# The largest exergy flow from a chip at its temperature limit

Dear colleague,

Your immersion bath has a best temperature if you want to recover work from the processor's heat. A hot bath receives heat of high value, but little of it. A cold bath receives much heat of low value. For a chip held at its limit $T_j$, a thermal resistance $R$ to the bath and an environment at $T_0$, the best bath temperature and the largest recoverable exergy flow are

$$
T_*=\sqrt{T_jT_0},\qquad
\dot X_*=\frac{\left(\sqrt{T_j}-\sqrt{T_0}\right)^2}{R},
$$

provided that the chip power can be adjusted to match. Here is the full argument.

## Premises and conventions

All temperatures are thermodynamic temperatures in kelvin. Heat flow from the chip to the bath counts as positive, and so does work delivered by the reuse system.

1. Everything is in a steady state. The chip has one temperature $T_c$, which may not exceed $T_j$, and $T_j>T_0$.
2. The chip turns its electrical power $P\ge 0$ entirely into heat, and all of this heat enters the bath through $R$. The resistance is a positive constant, independent of temperature and power:
$$
P=\frac{T_c-T}{R}.
$$
3. The bath is the entrance to the reuse system and has the uniform temperature $T$. The reuse system delivers net work at the rate $\dot W$, after the work for its own pumps has been subtracted. It rejects heat at the rate $\dot Q_0$ to the environment at $T_0$ and exchanges nothing else.
4. You may choose both $P$ and $T$, subject to the relation in premise 2 and the limit on $T_c$. The reuse system may be as good as the second law permits.

## Step 1: the work value of the heat

The energy balance of the reuse system is

$$
P=\dot W+\dot Q_0 .
$$

Entropy enters with the heat at the rate $P/T$ and leaves at the rate $\dot Q_0/T_0$. Inside, it is generated at a rate $\sigma$, which the second law requires to be non-negative. In a steady state these rates balance:

$$
\frac{P}{T}+\sigma=\frac{\dot Q_0}{T_0}.
$$

Solve this for $\dot Q_0$ and insert it into the energy balance:

$$
\dot W=P-T_0\left(\frac{P}{T}+\sigma\right)
=P\left(1-\frac{T_0}{T}\right)-T_0\sigma .
$$

Since $T_0\sigma\ge 0$, the work rate cannot exceed

$$
\dot X=P\left(1-\frac{T_0}{T}\right),
$$

and it equals $\dot X$ when the reuse system is reversible, $\sigma=0$. This $\dot X$ is the exergy flow delivered to the bath, measured relative to the environment at $T_0$. It is the quantity to maximise.

## Step 2: the chip belongs at its limit

First, the range of useful bath temperatures. If $T\le T_0$, the bracket in $\dot X$ is zero or negative while $P\ge 0$, so $\dot X\le 0$. If $T=T_c$, no heat flows and $\dot X=0$. A bath hotter than the chip would require $P<0$, which premise 2 excludes. Positive exergy flow therefore requires $T_0<T<T_c\le T_j$.

Now hold $T$ fixed in this range and insert the resistance relation:

$$
\dot X=\frac{T_c-T}{R}\left(1-\frac{T_0}{T}\right),
\qquad
\frac{\partial\dot X}{\partial T_c}=\frac{1}{R}\left(1-\frac{T_0}{T}\right)>0 .
$$

At a given bath temperature, a hotter chip sends more heat into the bath, and each watt keeps the same work value. The best choice is thus $T_c=T_j$, whatever $T$ will turn out to be. One free variable remains:

$$
\dot X(T)=\frac{(T_j-T)(T-T_0)}{R\,T},\qquad T_0<T<T_j .
$$

This function vanishes at both ends of the interval and is positive between them.

## Step 3: the maximum by completing a square

Multiply out the numerator and divide by $T$:

$$
R\,\dot X(T)=T_j+T_0-\left(T+\frac{T_jT_0}{T}\right).
$$

Define $T_*=\sqrt{T_jT_0}$, so that $T_jT_0=T_*^2$. Expanding $(T-T_*)^2/T$ gives $T-2T_*+T_*^2/T$, and hence

$$
T+\frac{T_*^2}{T}=2T_*+\frac{(T-T_*)^2}{T}.
$$

The terms that do not contain $T$ combine into another square:

$$
T_j+T_0-2\sqrt{T_jT_0}=\left(\sqrt{T_j}-\sqrt{T_0}\right)^2 .
$$

Together these give

$$
\dot X(T)=\frac{1}{R}\left[\left(\sqrt{T_j}-\sqrt{T_0}\right)^2-\frac{(T-T_*)^2}{T}\right].
$$

The subtracted term is non-negative for every $T>0$ and vanishes at $T=T_*$ alone. So $T_*$ gives the unique global maximum, with the value $\dot X_*$ stated at the start. It also lies in the permitted interval, because

$$
\frac{T_*}{T_0}=\frac{T_j}{T_*}=\sqrt{\frac{T_j}{T_0}}>1 .
$$

The square also tells you the price of a wrongly set bath. With the chip kept at $T_j$, the loss relative to the maximum is

$$
\dot X_*-\dot X(T)=\frac{(T-T_*)^2}{R\,T}.
$$

Differentiation shows which two effects balance. By the product rule,

$$
\frac{d\dot X}{dT}
=-\frac{1}{R}\left(1-\frac{T_0}{T}\right)+P\,\frac{T_0}{T^2}
=\frac{1}{R}\left(\frac{T_jT_0}{T^2}-1\right),
$$

where the last form uses $P=(T_j-T)/R$. The first term is the exergy lost because a warmer bath draws less heat. The second is the exergy gained because the remaining heat arrives at a higher temperature. They cancel at $T=T_*$.

## Step 4: the chip power that matches

The bath temperature and the power cannot be set independently once the chip sits at $T_j$. The optimum therefore demands the power

$$
P_*=\frac{T_j-T_*}{R}=\frac{\sqrt{T_j}\left(\sqrt{T_j}-\sqrt{T_0}\right)}{R}.
$$

Dividing $\dot X_*$ by $P_*$ gives the recovered fraction of the electrical power:

$$
\frac{\dot X_*}{P_*}=1-\sqrt{\frac{T_0}{T_j}} .
$$

The resistance has dropped out of this fraction, as it has from $T_*$. Halving $R$ doubles both $P_*$ and $\dot X_*$ and leaves the best bath temperature where it was.

Please keep two goals apart here. The exergy per watt of chip power is $1-T_0/T$, which rises steadily as $T$ approaches $T_j$, while the power itself falls to zero. The temperature $T_*$ maximises the exergy flow, not the exergy per watt.

Suppose now that the computing load prescribes $P$. Then $T=T_c-RP$, and $\dot X=P(1-T_0/T)$ with $P>0$ still grows with $T_c$, so the chip again belongs at its limit. This fixes the bath at $T=T_j-RP$ and leaves nothing to optimise:

$$
\dot X(P)=P\left(1-\frac{T_0}{T_j-RP}\right),\qquad
\frac{d\dot X}{dP}=1-\frac{T_jT_0}{(T_j-RP)^2}.
$$

The derivative is positive when $T_j-RP>T_*$, which means $P<P_*$, and negative when $P>P_*$ within the permitted interval. If your processor has a power cap below $P_*$, the best operating point is therefore at the cap, with the bath warmer than $T_*$. The value $\dot X_*$ is reached when $P=P_*$ is available.

## Step 5: where the rest of the exergy goes

Electrical power is work, so the chip receives exergy at the rate $P$. Heat leaving it at $T_j$ carries the exergy $P(1-T_0/T_j)$, by the formula of step 1 applied at $T_j$. The chip has thus destroyed $PT_0/T_j$. The resistance passes the heat on undiminished but at the lower temperature $T$, and so destroys the difference of two exergy flows:

$$
P\left(1-\frac{T_0}{T_j}\right)-P\left(1-\frac{T_0}{T}\right)
=PT_0\left(\frac{1}{T}-\frac{1}{T_j}\right).
$$

The complete account is

$$
P=\underbrace{P\,\frac{T_0}{T_j}}_{\text{destroyed in the chip}}
+\underbrace{PT_0\left(\frac1T-\frac1{T_j}\right)}_{\text{destroyed in }R}
+\underbrace{P\left(1-\frac{T_0}{T}\right)}_{\text{delivered to the bath}} .
$$

At the optimum, write $s=\sqrt{T_0/T_j}$, with $0<s<1$. The fraction of the chip's outgoing exergy that survives the resistance is

$$
\frac{1-T_0/T_*}{1-T_0/T_j}=\frac{1-s}{1-s^2}=\frac{1}{1+s}.
$$

Since $s<1$, this is more than one half. The best operating point accepts a finite loss in $R$, because a finite heat flow needs a finite temperature difference.

## Your processor in numbers

Take the chip limit $T_j=$ 353 K and the climate temperature $T_0=$ 283 K. For the path from chip to immersion liquid I use an assumed resistance $R=$ 0.1 K/W, so the powers below belong to this model. The best bath temperature is

$$
T_*=\sqrt{T_jT_0}=316.1\ \text{K},
$$

and the matching chip power is $P_*=$ 369 W. The largest recoverable exergy flow is

$$
\dot X_*=\frac{\left(\sqrt{T_j}-\sqrt{T_0}\right)^2}{R}=38.6\ \text{W},
$$

or 10.5 % of the electrical power. The account of step 5 reads:

| Share of the chip power | Rate in W |
|---|---|
| Exergy destroyed in the chip | 296 |
| Exergy destroyed in the resistance | 34.6 |
| Exergy delivered to the bath | 38.6 |
| Sum, equal to the chip power | 369 |

A reversible reuse system would turn the third entry into work and reject the remaining 331 W as heat to the environment.

If you run the bath 10 K above $T_*$ and keep the chip at its limit, the chip power must fall to 269 W. The exergy flow then falls to 35.6 W, a loss of 3.07 W, in agreement with $(T-T_*)^2/(RT)$.

The exergy flow vanishes at both ends of the temperature range and has a rounded maximum between them, so a small error in the bath setting costs little. The curve shows $\dot X(T)$ with the chip held at $T_j=$ 353 K, for $T_0=$ 283 K and $R=$ 0.1 K/W. The marked points are the optimum at $T_*$ and the bath run 10 K warmer.

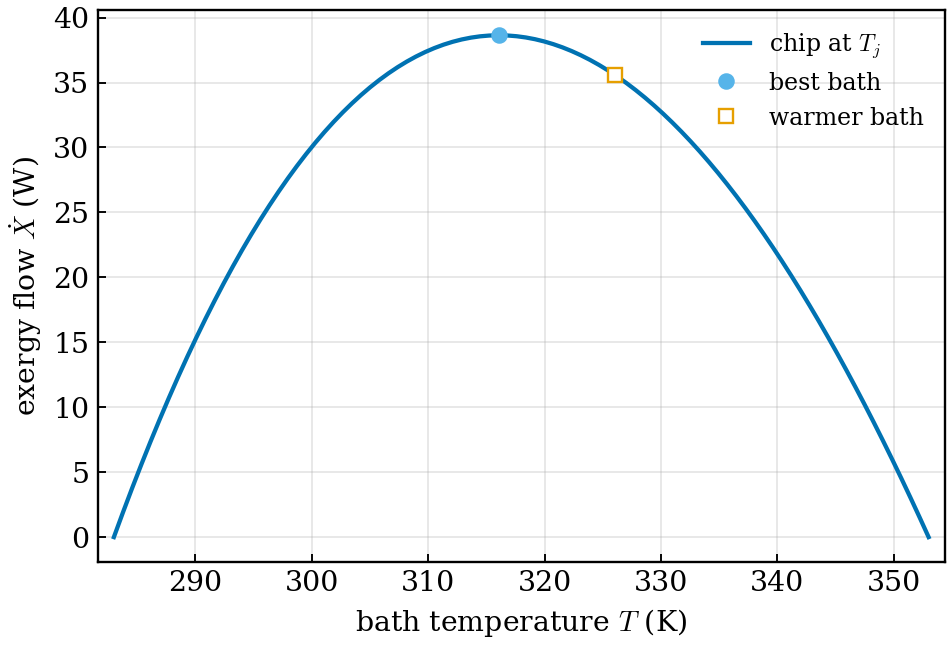

